Dear colleague,

Gas that enters a closed line is pushed in by the gas behind it, and the work of that push becomes internal energy of the line's contents. The problem below turns this balance into a final temperature for a nitrous oxide manifold.

## Problem

A rigid manifold of volume $V$ = 500 cm³ holds nitrous oxide vapour at $P_i$ = 10 kPa and $T_i$ = 295 K. You open a valve to a supply of the same vapour, held upstream at $P_s$ = 600 kPa and $T_s$ = 290 K, and close it when the manifold reaches $P_f$ = 500 kPa. Pressures are absolute. The molecular mass is 44 amu, so the molar mass is $M$ = 44.0 g/mol, and $R$ = 8.314 J/(mol K).

Use these premises:

1. The vapour is a model ideal gas that neither reacts nor condenses. Its molar heat capacities are constant, with an assumed ratio $\gamma=c_p/c_v$ = 1.3. All results are those of this model gas.
2. While the valve is open, no heat passes between the gas and the walls or valve, and no shaft work is done.
3. Kinetic and potential energies are left out in the supply and in the manifold. The valve stores no gas, and nothing leaks.
4. The contents of the manifold are mixed to one pressure and one temperature.

**(a)** Find the temperature $T_f$ when the valve closes, and its limit for an initially evacuated manifold.

**(b)** Find the mass admitted. Then find the pressure reached and the heat given off when the closed manifold cools back to $T_i$.

**(c)** Suppose that your procedure limits the mixed temperature to $T_{\rm lim}$ = 330 K. How many filling stages, with cooling to $T_i$ between them, are needed to reach $P_f$?

**(d)** Drop premise 4 and let the original gas be compressed reversibly at the closed end, at uniform pressure, exchanging neither heat nor matter with the incoming gas. How hot does it get?

## Solution

### (a) The mixed temperature

Take the manifold and the valve together as the control volume, with the inlet on the supply side of the valve. For an ideal gas $c_p-c_v=R$, so

$$c_v=\frac{R}{\gamma-1},\qquad c_p=\frac{\gamma R}{\gamma-1}.$$

Write the molar internal energy as $c_vT$; an additive constant would cancel from the balance because the amount of gas is conserved.

An amount $dn$ crossing the inlet brings the internal energy $c_vT_s\,dn$. The supply also does the work $P_sv_s\,dn=RT_s\,dn$ on it, where $v_s$ is the molar volume in the supply. With no heat exchanged, the internal energy $U$ of the contents changes by

$$dU=(c_v+R)\,T_s\,dn=c_pT_s\,dn.$$

Since $T_s$ is constant, integration from the initial amount $n_i$ to the final amount $n_f$ gives

$$n_fc_vT_f-n_ic_vT_i=(n_f-n_i)\,c_pT_s. \tag{1}$$

The gas law $PV=nRT$ makes $U=PV/(\gamma-1)$, so the left side of (1) is $(P_f-P_i)V/(\gamma-1)$. The amount admitted is therefore

$$\Delta n=n_f-n_i=\frac{(P_f-P_i)V}{\gamma RT_s}. \tag{2}$$

Insert $n_f=P_fV/(RT_f)$ and $n_i=P_iV/(RT_i)$, and divide by $P_fV/R$. With $x=P_i/P_f$,

$$\frac{1}{T_f}=\frac{x}{T_i}+\frac{1-x}{\gamma T_s}. \tag{3}$$

Solving for the temperature gives the filling formula:

$$\boxed{T_f=\frac{\gamma T_s}{1+\dfrac{P_i}{P_f}\left(\dfrac{\gamma T_s}{T_i}-1\right)}} \tag{4}$$

By (3), $T_f$ is a weighted harmonic mean of $T_i$ and $\gamma T_s$ and lies between them. Filling thus heats the contents whenever $\gamma T_s>T_i$, even if the supply is colder than the manifold, as it is here. Neither $V$ nor $P_s$ appears in (4), and neither does the filling rate: under our premises, throttling the valve leaves $T_f$ unchanged.

For an evacuated manifold, $P_i\to0$ and

$$T_f\to\gamma T_s=1.3\times290\ \mathrm{K}=377.0\ \mathrm{K}.$$

In this limit every mole has received the work $RT_s$, which raises its temperature by $RT_s/c_v=(\gamma-1)T_s$.

For your manifold, $x$ = 0.020 and $\gamma T_s/T_i-1$ = 0.278, so

$$T_f=\frac{377.0\ \mathrm{K}}{1+0.020\times0.278}=374.9\ \mathrm{K}.$$

The contents end 79.9 K above their starting temperature and 2.1 K below the evacuated limit.

### (b) Mass admitted and cooling

Since 1 kPa cm³ = 1 mJ, equation (2) gives

$$\Delta n=\frac{490\ \mathrm{kPa}\times500\ \mathrm{cm^3}}{8.314\ \mathrm{J\,mol^{-1}\,K^{-1}}\times377.0\ \mathrm{K}}=78.2\ \mathrm{mmol}.$$

The mass admitted is $M\Delta n$ = 3.44 g. The manifold began with $n_i$ = 2.04 mmol and now holds $n_f$ = 80.2 mmol.

Cooling at fixed amount and volume lowers the pressure in proportion to the temperature, to

$$P_c=P_f\frac{T_i}{T_f}=500\ \mathrm{kPa}\times\frac{295\ \mathrm{K}}{374.9\ \mathrm{K}}=393.4\ \mathrm{kPa}.$$

No work is done during cooling, so the heat given off equals the loss of internal energy:

$$Q=\frac{(P_f-P_c)V}{\gamma-1}=\frac{106.6\ \mathrm{kPa}\times500\ \mathrm{cm^3}}{0.3}=178\ \mathrm{J}.$$

Your gauge falls by 21.3 percent although no gas escapes. If you read that fall as a leak at constant temperature, you would infer a loss of the same fraction of the contents.

### (c) Filling in stages

Here $T_i<T_{\rm lim}<\gamma T_s$. Apply (4) to a single stage that starts at $T_i$. The condition $T_f\le T_{\rm lim}$ requires the ratio of its starting pressure to its closing pressure to be at least

$$x_*=\frac{\gamma T_s/T_{\rm lim}-1}{\gamma T_s/T_i-1}=\frac{0.1424}{0.2780}=0.5124.$$

A stage that starts at pressure $p$ may therefore close at no more than $p/x_*$. By (2), closing at this pressure admits the most gas, and so leaves the highest pressure after cooling. That pressure is $rp$, where

$$r=\frac{T_i}{x_*T_{\rm lim}}=1.745.$$

After $N-1$ such stages the pressure of the cooled gas is $P_ir^{N-1}$, and stage $N$ can close at up to $P_ir^{N-1}/x_*$. Reaching $P_f$ requires

$$N\ge1+\frac{\ln(x_*P_f/P_i)}{\ln r}=6.83.$$

You need **7 stages**; with one fewer, the highest closing pressure is 315 kPa. If the earlier stages each run to the limit, the last starts from 282 kPa and, by (4), reaches $P_f$ at 325.9 K.

### (d) The original gas without mixing

The original gas is now a closed system compressed reversibly and adiabatically, so $c_v\,dT=-P\,dv$ for its molar volume $v$. With $Pv=RT$ this becomes $c_p\,dT/T=R\,dP/P$. Integration gives its final temperature,

$$T_r=T_i\left(\frac{P_f}{P_i}\right)^{(\gamma-1)/\gamma}=295\ \mathrm{K}\times(50)^{0.2308}=728\ \mathrm{K}.$$

It then occupies $V_r=n_iRT_r/P_f=Vx^{1/\gamma}$ = 24.7 cm³.

At uniform pressure each volume element holds the internal energy $P\,dV/(\gamma-1)$, whatever its temperature. Hence $U=PV/(\gamma-1)$ still holds, and (2) gives the same $\Delta n$ as before. The admitted gas fills the remaining volume, with the mole-weighted mean temperature

$$T_a=\frac{P_f(V-V_r)}{R\,\Delta n}=366\ \mathrm{K}.$$

Averaging over both portions gives

$$\frac{n_iT_r+\Delta n\,T_a}{n_f}=\frac{P_fV}{n_fR}=T_f.$$

Equation (4) therefore remains the mole-weighted mean temperature without mixing, while the original gas ends 351 K above $\gamma T_s$. For your manifold, $\gamma T_s$ bounds the mean temperature in both cases, but it does not bound the temperature of unmixed gas at the closed end.

Averaging $T_r$ and $T_a$ gives $T_f$ wherever you close the valve, and the figure follows all three temperatures as the closing pressure rises, with $P_i$ = 10 kPa, $T_i$ = 295 K, $T_s$ = 290 K and $\gamma$ = 1.3 held fixed. The mean temperature $T_f$ does most of its rising early in the fill and then levels off below $\gamma T_s$ = 377.0 K, with the admitted gas a little cooler. The unmixed original gas crosses that line early and keeps heating, to 728 K at 500 kPa, but it makes up an ever smaller share of the contents.

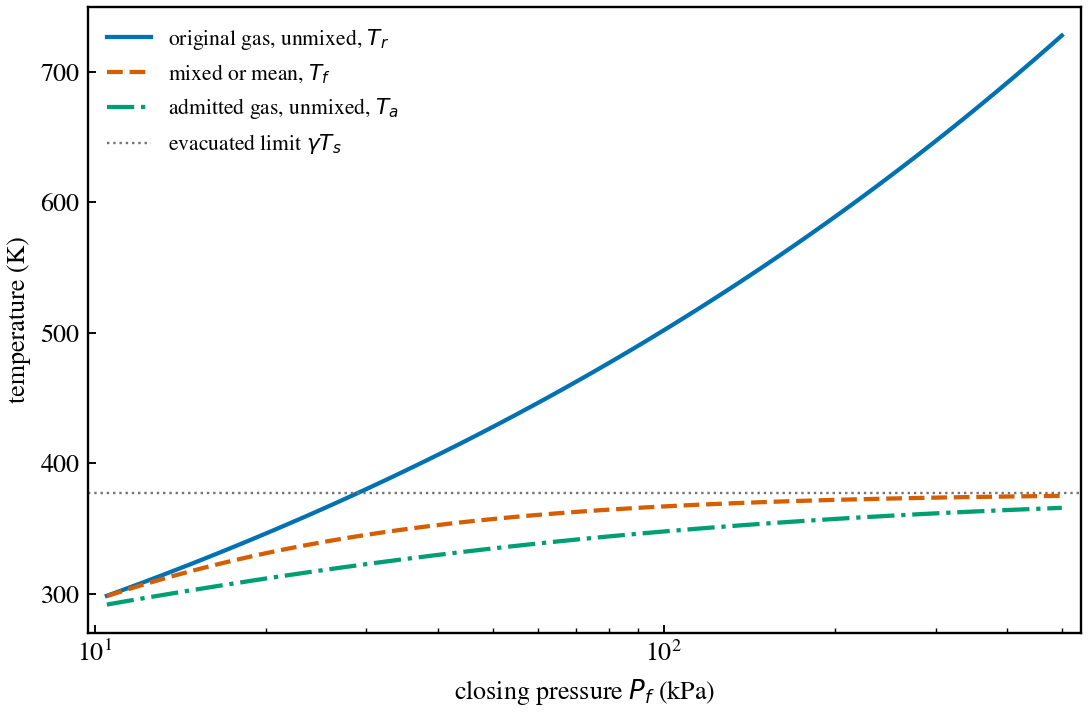

Yours,
A theoretical colleague